# How does the caustic of a Rydberg state respond when $l$ or $m$ is changed?

## Question

I model the outer electron of a rubidium Rydberg atom as a particle in a central, spin-independent potential, with wave function $R_{nl}(r)\,Y_{lm}(\theta,\phi)$. My state has $l=40$ and $m=20$. Its angular probability fills a belt around the equator, and the belt ends on each side in a bright lobe, the caustic.

Suppose I describe this lobe by an Airy function, with a width proportional to $l^{-2/3}$ and a peak of $\lvert Y_{lm}\rvert$ proportional to $l^{1/6}$. Which way does the lobe move, and how much do its width and height change, if I

1. double both $l$ and $m$,
2. double $l$ and keep $m$,
3. raise $m$ to 24 and keep $l$,
4. keep raising $m$ towards $l$,
5. reverse the sign of $m$, or change $n$?

Can I get the sign and size of each effect before evaluating the harmonic?

## Answer

Yes. The powers $-2/3$ and $1/6$ belong to your first change, which leaves the edge of the belt at nearly the same latitude. Changes 2 to 4 move the edge, so we need the prefactors of those powers as well.

### The equation near the edge

Let $\theta$ be the polar angle in radians, put $L=l+\tfrac12$, and take $m>0$ and $n>l$. The harmonic is normalised to one over the sphere. Its modulus is symmetric about the equator, so it suffices to treat the northern edge. Write

$$Y_{lm}=\frac{u(\theta)\,e^{im\phi}}{\sqrt{2\pi\sin\theta}},\qquad \int_0^\pi u^2\,d\theta=1 ,$$

with $u\propto\sqrt{\sin\theta}\,P_l^m(\cos\theta)$ and the sign chosen so that $u$ is positive in the northernmost lobe. Then $u^2$ is the probability per unit polar angle, while $\lvert Y_{lm}\rvert^2$ is the probability per unit solid angle. The associated Legendre equation becomes

$$u''+\left[Q(\theta)+\frac{1}{4\sin^2\theta}\right]u=0,\qquad Q=L^2-\frac{m^2}{\sin^2\theta}.$$

This is a Schrödinger equation with a barrier at each pole. Define the turning point by $Q(\theta_0)=0$:

$$\sin\theta_0=\frac{m}{L}.$$

At that point $Q'=2L^2\cot\theta_0$ and $Q''/Q'=-(3\cot\theta_0+\tan\theta_0)$. Introduce

$$x=\frac{\theta-\theta_0}{w},\qquad w=\left(2L^2\cot\theta_0\right)^{-1/3}.\tag{1}$$

Expanding about $\theta_0$ gives

$$\frac{d^2u}{dx^2}+\left(x-\varepsilon x^2+\dots\right)u=0,\qquad \varepsilon=\frac w2\,(3\cot\theta_0+\tan\theta_0).\tag{2}$$

For large $L$ at fixed $m/L$ and fixed $x$, $\varepsilon$ is of order $L^{-2/3}$. The omitted terms are of order $L^{-4/3}$. They include $w^2/(4\sin^2\theta_0)$, which is why the term $1/(4\sin^2\theta)$ could be left out of the definition of $\theta_0$.

Our premise is $\varepsilon\ll1$. Since

$$(w\cot\theta_0)^3=\frac{\cos^2\theta_0}{2m^2},\qquad (w\tan\theta_0)^3=\frac{m^4}{2L^2(L^2-m^2)^2},$$

it is met when $m\gg1$ and $L-m\gg1$. At leading order (2) is then Airy's equation, and the solution that decays towards the pole is $u=C\,\mathrm{Ai}(-x)$.

### The height of the lobe

Inside the belt, many widths $w$ away from either edge, the WKB solution is

$$u\simeq B\,Q^{-1/4}\cos\left(\int_{\theta_0}^{\theta}\sqrt Q\,d\theta'-\frac\pi4\right).$$

Replace the squared cosine by its mean $1/2$ and use

$$\int_{\theta_0}^{\pi-\theta_0}\frac{d\theta}{\sqrt Q}=\left[-\frac1L\arcsin\frac{\cos\theta}{\cos\theta_0}\right]_{\theta_0}^{\pi-\theta_0}=\frac\pi L .$$

Normalisation gives $B^2=2L/\pi$. The Airy regions add no constant to this integral: $\int_{-\infty}^X\mathrm{Ai}^2(-x)\,dx=X\,\mathrm{Ai}^2(-X)+\mathrm{Ai}'^2(-X)$ approaches $\sqrt X/\pi$, which is also the integral of the averaged density $1/(2\pi\sqrt x)$ from $0$ to $X$.

Near the edge $Q\simeq x/w^2$, and for large $x$ we have $\mathrm{Ai}(-x)\simeq\pi^{-1/2}x^{-1/4}\cos(\tfrac23x^{3/2}-\tfrac\pi4)$. Matching the two forms gives $C^2=\pi wB^2$, so

$$u\simeq\sqrt{2Lw}\;\mathrm{Ai}\!\left(-\frac{\theta-\theta_0}{w}\right).\tag{3}$$

The first maximum of $\mathrm{Ai}(-x)$ lies at $x=a=1.019$ and has the value $A=0.5357$. The lobe therefore peaks a distance $d=aw$ inside the turning point, and I use $d$ as the measure of its width. The peak value of $\lvert Y_{lm}\rvert$ is

$$H=A\sqrt{\frac{Lw}{\pi\sin\theta_0}}=\frac{A}{\sqrt\pi}\left(\frac{L}{2\sin^2\theta_0\cos\theta_0}\right)^{1/6}.\tag{4}$$

For your state, $\theta_0=0.516$ rad, $w=0.0557$ rad and $H=0.646$.

The first correction to $H$ follows from (2). Put $\zeta=x-\varepsilon x^2/5$, so that $\zeta\,(d\zeta/dx)^2=x-\varepsilon x^2$ to first order in $\varepsilon$. To that order the function $(d\zeta/dx)^{-1/2}\mathrm{Ai}(-\zeta)$ solves (2) and matches the WKB amplitude with the same $C$. At the peak the Airy factor is stationary, its prefactor contributes $1+\varepsilon a/5$, and $1/\sqrt{\sin\theta}$ contributes $1-\tfrac12aw\cot\theta_0$. The corrected height is

$$H(1+\delta),\qquad \delta=\frac{aw}{10}\,(\tan\theta_0-2\cot\theta_0).\tag{5}$$

### Two rules for predicting the response

**A steeper barrier makes a narrower lobe.** Equation (1) says $w=Q'(\theta_0)^{-1/3}$. The slope grows with $L$ and falls as the edge approaches the equator.

**The height is the averaged density cut off at one width.** The averaged WKB probability per unit solid angle is $1/\big(2\pi^2\sqrt{\sin^2\theta-\sin^2\theta_0}\big)$. Near the edge it diverges as $[(\theta-\theta_0)\sin2\theta_0]^{-1/2}$, and the Airy function stops this growth at $\theta-\theta_0\sim w$. Indeed, (4) can be rewritten as

$$H^2=\frac{A^2}{\pi\sqrt{w\sin2\theta_0}}.$$

The peak rises when the product $w\sin2\theta_0$ falls.

These rules give the signs. For the sizes, treat $L$ and $m$ as continuous and differentiate $\sin\theta_0=m/L$, (1) and (4):

| Quantity | $\partial/\partial\ln L$ at fixed $m$ | $\partial/\partial\ln m$ at fixed $L$ | Sum |
|---|---|---|---|
| $\theta_0$ | $-\tan\theta_0$ | $\tan\theta_0$ | $0$ |
| $\ln w$ | $-\dfrac23-\dfrac{1}{3\cos^2\theta_0}$ | $\dfrac{1}{3\cos^2\theta_0}$ | $-\dfrac23$ |
| $\ln H$ | $\dfrac23-\dfrac{1}{6\cos^2\theta_0}$ | $\dfrac{1}{6\cos^2\theta_0}-\dfrac12$ | $\dfrac16$ |

The last column is the response to scaling $L$ and $m$ together, and it contains your two powers.

To check each prediction I use the full harmonic, written as a terminating hypergeometric series:

$$\lvert Y_{lm}\rvert=\sqrt{\frac{2l+1}{4\pi}\frac{(l+m)!}{(l-m)!}}\;\frac{\sin^m\theta}{2^m\,m!}\,\left\lvert{}_2F_1\!\left(m-l,\,l+m+1;\,m+1;\,\sin^2\tfrac\theta2\right)\right\rvert .$$

Its first maximum lies at $\theta_0+d_*$ and has height $H_*$. For your state $d_*=0.0578$ rad and $H_*=0.636$. Every factor below is a new value divided by the value for your state.

### 1. Double both $l$ and $m$

*Reasoning.* The ratio $m/L$ is unchanged apart from the $\tfrac12$ in $L$, so the edge stays nearly in place. The barrier slope grows about fourfold. The lobe should narrow by the factor $2^{-2/3}=0.630$ and rise by $2^{1/6}=1.122$.

*Calculation.* For $l=80$, $m=40$ the turning point is at 0.520 rad. Equations (1) and (4) give factors of 0.634 for the width and 1.119 for the height. The full harmonic gives 0.630 and 1.126.

By (3), the probability in the lobe is proportional to $Lw^2$, hence to $L^{-1/3}$ at fixed $m/L$. The taller lobe holds less probability.

### 2. Double $l$ and keep $m$

*Reasoning.* Now $m/L$ falls and the edge moves towards the pole. Both $L^2$ and $\cot\theta_0$ increase, so the lobe narrows more than in the first case. Because $\theta_0<\pi/4$, the factor $\sin2\theta_0$ falls too, and the peak rises more than in the first case.

At your state the exponents of $L$ are $-1.11$ for the width and $0.446$ for the height. As the edge moves towards the pole they change monotonically towards $-1$ and $1/2$. Since $L$ grows by the factor 1.988, the width factor should lie between 0.467 and 0.503, and the height factor between 1.359 and 1.410.

*Calculation.* For $l=80$, $m=20$ the edge is at 0.251 rad. The Airy formulas give 0.485 for the width and 1.385 for the height. The full harmonic gives 0.483 and 1.379, both inside the predicted intervals.

### 3. Raise $m$ and keep $l$

*Reasoning.* The edge moves towards the equator, where the barrier is less steep, so the lobe widens. As long as $\theta_0<\pi/4$, the factor $\sin2\theta_0$ grows as well, and the peak must fall. At your state the exponents of $m$ are $0.441$ for the width and $-0.280$ for the height. Multiplying $m$ by 1.2 should give factors near 1.084 and 0.950.

*Calculation.* For $m=24$ the edge is at 0.634 rad, still below $\pi/4$. The Airy formulas give 1.090 and 0.953. The full harmonic gives 1.092 and 0.957.

The probability per unit polar angle responds with the opposite sign. By (3) its peak is $2LwA^2$, which at fixed $L$ rises with $w$, by the factor 1.090. The maximum of $u^2$ from the full harmonic rises by the factor 1.083. The two signs are compatible because the circle of latitude, of length $2\pi\sin\theta_0$, grows by a larger factor than the peak of $u^2$.

### 4. Keep raising $m$

*Reasoning.* The width keeps growing, since its exponent $1/(3\cos^2\theta_0)$ is positive. Beyond $\theta_0=\pi/4$, however, $\sin2\theta_0$ decreases and competes with $w$. The exponent of the height changes sign at

$$\cos^2\theta_0=\frac13,\qquad m=\sqrt{\frac23}\,L=33.1.$$

The peak should pass through a minimum and then rise again.

The correction (5) shifts this minimum. At $\cos^2\theta_0=1/3$ and fixed $L$, the second derivative of $\ln H$ with respect to $\theta_0$ equals $1$, while $\delta$ vanishes and has the slope $3aw/5$. The minimum of $\ln H+\delta$ is therefore displaced by $\Delta\theta_0=-3aw/5$ to first order. With $\Delta m=L\cos\theta_0\,\Delta\theta_0$, the predicted position becomes $m=32.0$.

*Calculation.* For $m=31$, 32 and 33 the full harmonic has $H_*=0.5855$, 0.5851 and 0.5857, so the middle state is the lowest of the three. At $m=38$ the peak has climbed back to 0.6224. The width factor there is 1.68 from (1) and 1.76 from the full harmonic.

Raising $m$ at fixed $l=40$ takes the peak through its minimum, as the plot of the leading height (4) and the corrected height (5) shows, with $m$ treated as continuous. The correction lowers the peak below $m=33.1$ and raises it above, which moves the minimum to about $m=32.0$. The points, from the full harmonic, follow the corrected curve on both sides.

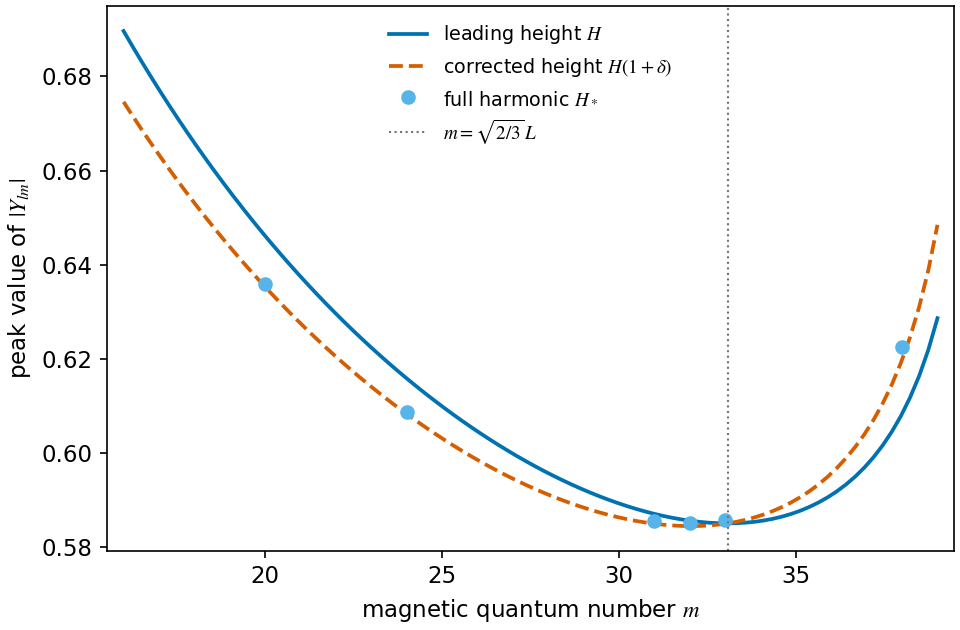

### 5. Reverse $m$, or change $n$

Neither change affects the angular distribution. The equation for $u$ contains $m$ through $m^2$, so the results hold for negative $m$ with $\lvert m\rvert$ in place of $m$. In your central-field model the normalised radial function integrates to one, which leaves $\lvert Y_{lm}\rvert^2$ for any $n>l$ and any radial potential.

### The absolute values

Angles are in radians.

| $l$ | $m$ | $\theta_0$ | $\varepsilon$ | $d=aw$ | $d_*$ | $H$ | $H(1+\delta)$ | $H_*$ |
|---|---|---|---|---|---|---|---|---|
| 40 | 20 | 0.516 | 0.163 | 0.0568 | 0.0578 | 0.6461 | 0.6353 | 0.6358 |
| 80 | 40 | 0.520 | 0.103 | 0.0360 | 0.0364 | 0.7232 | 0.7156 | 0.7159 |
| 80 | 20 | 0.251 | 0.162 | 0.0276 | 0.0279 | 0.8947 | 0.8761 | 0.8766 |
| 40 | 24 | 0.634 | 0.146 | 0.0619 | 0.0631 | 0.6158 | 0.6083 | 0.6087 |
| 40 | 33 | 0.952 | 0.133 | 0.0768 | 0.0790 | 0.5850 | 0.5849 | 0.5857 |
| 40 | 38 | 1.218 | 0.179 | 0.0956 | 0.1015 | 0.6083 | 0.6198 | 0.6224 |

In all six states the leading height (4) is within 3 percent of the full value, and the corrected height (5) is within 1 percent. For changes 1 to 3, the width and height factors from (1) and (4) agree with those of the full harmonic to within 1 percent.